# How much of a contact hole's light enters the pupil

A projection lens builds the image of a contact from the part of the diffracted light that falls inside its pupil. For a round hole, that fraction follows from just two amplitudes obeying a closed pair of equations. We solve this model, evaluate it for a 180 nm contact under KrF illumination, and compare it with the general pupil integral.

## Premises and general statement

The results hold under these premises:

- The field is scalar and monochromatic, with vacuum wavelength $\lambda$. A plane wave of unit amplitude illuminates the mask along the optical axis.
- The mask is thin: the field just behind it is 1 inside a single isolated hole and 0 outside.
- Lengths are at wafer scale, that is, mask dimensions divided by the reduction ratio.
- The lens is in focus and free of aberrations. It passes spatial frequencies up to $f_c=\mathrm{NA}/\lambda$ unchanged and blocks the rest, where NA is the wafer-side numerical aperture.
- Power means the integral of the squared field modulus over a plane, with no weighting by angle.

A hole of any shape and area $S$ has the spectrum

$$T(\mathbf f)=\int_{\text{hole}} e^{-2\pi i\,\mathbf f\cdot\mathbf r}\,d^2r .$$

By Parseval's theorem, the integral of $|T|^2$ over all frequencies equals $S$, the power passing through the opening. We take this as the diffracted power. The captured fraction is then

$$\eta=\frac1S\int_{|\mathbf f|\le f_c}|T(\mathbf f)|^2\,d^2f . \tag{1}$$

The integrand of $T$ has unit modulus, so $|T|\le S$, and for any shape

$$\eta\le \pi f_c^2\,S . \tag{2}$$

The right side is the pupil area times the hole area. When a hole shrinks at fixed shape, $T/S$ tends to 1 across the pupil, and the ratio of $\eta$ to this bound tends to 1.

## The model: two amplitudes on the rim

Take a round hole of diameter $d$, so that $S=\pi d^2/4$. Its spectrum depends on the magnitude $f$ of the frequency and not on its direction. Define the scaled frequency $u$ and its value $v$ at the pupil edge:

$$u=\pi d f,\qquad v=\frac{\pi\,\mathrm{NA}\,d}{\lambda}.$$

Put the $x$ axis along $\mathbf f$. On the rim, $x=(d/2)\cos\varphi$, and the Fourier factor becomes $e^{-iu\cos\varphi}$. With angle brackets for the average over $\varphi$ from 0 to $2\pi$, the two lowest circular harmonics of this factor have the amplitudes

$$A(u)=\langle\cos(u\cos\varphi)\rangle,\qquad B(u)=\langle\cos\varphi\,\sin(u\cos\varphi)\rangle .$$

These two real numbers are the whole state of the model. They start from $A(0)=1$ and $B(0)=0$.

**The spectrum is set by $B$.** With $k=2\pi f$, write $e^{-ikx}$ as the $x$ derivative of $(i/k)e^{-ikx}$. The divergence theorem turns the area integral into an integral around the rim, whose length is $\pi d$ and whose outward normal has the $x$ component $\cos\varphi$:

$$T=\frac{i}{k}\,\pi d\,\langle\cos\varphi\;e^{-iu\cos\varphi}\rangle=S\,\frac{2B(u)}{u}. \tag{3}$$

The last step uses $\langle\cos\varphi\cos(u\cos\varphi)\rangle=0$, which follows from the symmetry $\varphi\to\pi-\varphi$.

**The pair is closed.** Differentiating under the average gives $A'=-B$ and

$$B'=\langle\cos^2\varphi\,\cos(u\cos\varphi)\rangle=A-\langle\sin^2\varphi\,\cos(u\cos\varphi)\rangle .$$

An integration by parts in $\varphi$ shows that the last average equals $B/u$. Therefore

$$\frac{d}{du}\begin{pmatrix}A\\B\end{pmatrix}=\begin{pmatrix}0&-1\\1&-1/u\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}. \tag{4}$$

No higher harmonic appears, so nothing has been truncated. The averages that define the amplitudes are Bessel's integrals, and the solution in closed form is $A=J_0(u)$, $B=J_1(u)$.

One amplitude would not suffice. A nonzero solution of a single linear homogeneous first-order equation with a continuous coefficient cannot change sign, whereas $B$, and with it the spectrum, changes sign at $u$ = 3.832.

## Solving for the captured fraction

A thin ring in the frequency plane has the area $2\pi f\,df=u\,du/(2S)$. By Eqs. (1) and (3), it carries the fraction

$$d\eta=\frac1S\left(\frac{2SB}{u}\right)^2\frac{u\,du}{2S}=\frac{2B^2}{u}\,du$$

of the diffracted power. Now follow the squared length of the state vector $(A,B)$. In Eq. (4) the off-diagonal entries rotate the vector, and the diagonal entry $-1/u$ shortens it:

$$\frac{d}{du}\left(A^2+B^2\right)=-2AB+2B\left(A-\frac Bu\right)=-\frac{2B^2}{u}.$$

The squared length lost across each ring equals the fraction of the power in that ring. Since $A^2+B^2$ starts at 1, its value at $u$ is the fraction lying beyond that radius. Integrating to the pupil edge gives

$$\boxed{\eta(v)=1-J_0(v)^2-J_1(v)^2} \tag{5}$$

Diameter, wavelength and numerical aperture enter through the single combination $v$. The slope $2J_1(v)^2/v$ is nonnegative, so enlarging the hole or the aperture cannot reduce the fraction. Both Bessel functions tend to zero at large $v$, so $\eta$ tends to 1, in agreement with Parseval's theorem.

For small holes, insert $A=1-v^2/4+v^4/64-\dots$ and $B=v/2-v^3/16+\dots$ to obtain

$$\eta=\frac{v^2}{4}-\frac{v^4}{32}+O(v^6). \tag{6}$$

The leading term equals $\pi f_c^2S$, so the model reproduces the general limit of Eq. (2). The captured power $S\eta$ then falls as $d^4$: one factor $d^2$ comes from the open area, and the other from the spreading of the spectrum beyond the pupil.

## Numbers for a KrF contact

Take $d$ = 180 nm, $\lambda$ = 248 nm and NA = 0.70. Then $v$ = 1.596, and the amplitudes at the pupil edge are $A$ = 0.4576 and $B$ = 0.5695. Their squares are 0.2094 and 0.3243, which leaves

$\eta$ = 0.4663.

The pupil collects 46.6% of the diffracted power, a little less than half. It would collect half at $v$ = 1.680, which corresponds to a diameter of 189.5 nm with the same optics.

## Comparison with the general statement

Equation (1) can be evaluated without rim amplitudes or Bessel functions. Slice the hole into chords at $x=(d/2)\sin\theta$, each of length $d\cos\theta$. This gives

$$\eta=\int_0^v\frac u2\left[\frac4\pi\int_0^{\pi/2}\cos^2\theta\,\cos(u\sin\theta)\,d\theta\right]^2du . \tag{7}$$

The table sets a numerical integration of Eq. (7) beside the model and the bound, at the same wavelength and aperture.

| $d$ (nm) | $v$ | Two amplitudes, Eq. (5) | Pupil integral, Eq. (7) | Bound $v^2/4$ |
|---|---|---|---|---|
| 60 | 0.532 | 0.0683 | 0.0683 | 0.0708 |
| 120 | 1.064 | 0.2460 | 0.2460 | 0.2831 |
| 180 | 1.596 | 0.4663 | 0.4663 | 0.6369 |
| 300 | 2.660 | 0.7787 | 0.7787 | 1.7692 |

The model and the integral agree in every row. The small-hole law exceeds the true fraction by 3.6% of its value at 60 nm and by 37% at 180 nm. At 300 nm it exceeds 1, so it no longer constrains the fraction.

The comparison of Eq. (5) with the pupil integral and the bound is plotted against the hole diameter, at $\lambda$ = 248 nm and NA = 0.70, with the bound capped at 1. The model follows the bound for small holes, then falls below it, passing through all four values of the integral and reaching one half at 189.5 nm. It levels off briefly at $\eta$ = 0.838 near 432 nm, where the first zero of the spectrum lies at the pupil edge, before it resumes its slow rise toward 1.

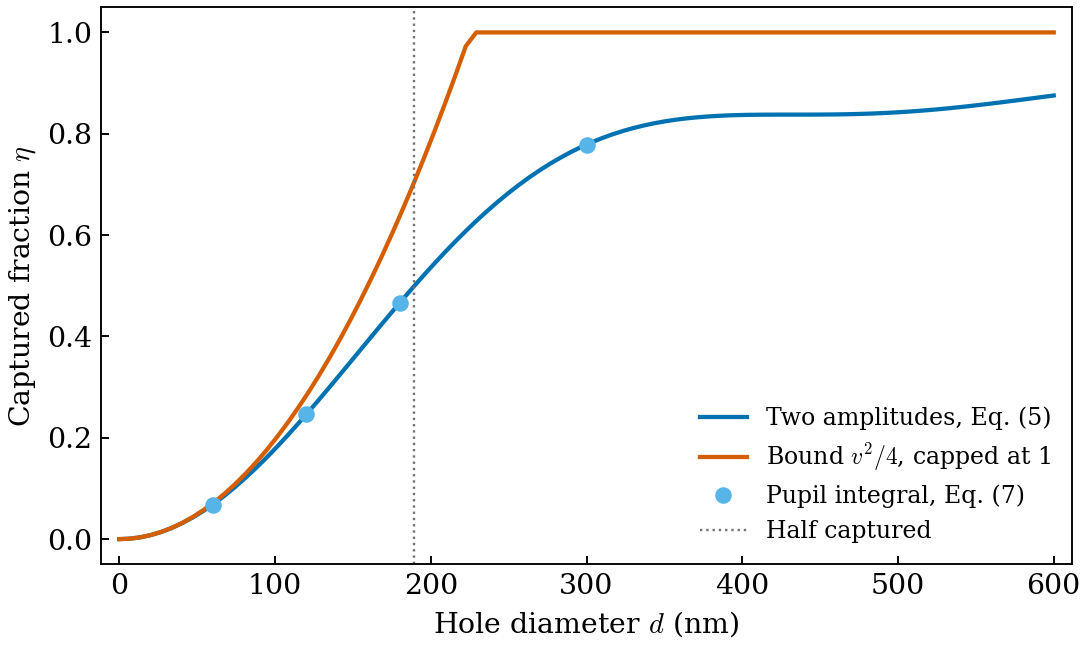

The denominator in all these entries includes frequencies too high to propagate behind the mask. For reduction ratio $M$ and refractive index 1 on the mask side, propagation ends at the wafer-scale frequency $M/\lambda$, or $u=\pi Md/\lambda$. With an assumed $M$ = 4, Eq. (5) places 93.3% of the spectrum of the 180 nm contact inside that limit. Referred to this propagating part, the pupil's share is 50.0%.

## Two consequences for the image

**Intensity at the centre.** The image field at the centre of the contact is the integral of $T$ over the pupil. With the same ring area and $A'=-B$,

$$E(0)=\int_0^v B\,du=1-J_0(v).$$

A clear mask gives unit intensity, so the centre of the 180 nm contact receives $[1-J_0(v)]^2$ = 0.294 of the clear-field intensity.

**Sensitivity to hole size.** Differentiating the captured power at fixed wavelength and aperture gives

$$\frac{d\ln(S\eta)}{d\ln d}=2+\frac{2J_1(v)^2}{\eta(v)} .$$

This exponent tends to 4 for small holes and to 2 for large ones. For the 180 nm contact it is 3.39. To first order, a 1% error in hole diameter therefore changes the power reaching the wafer by 3.39%, of which 2 percentage points come from the open area and 1.39 from the change in the captured fraction.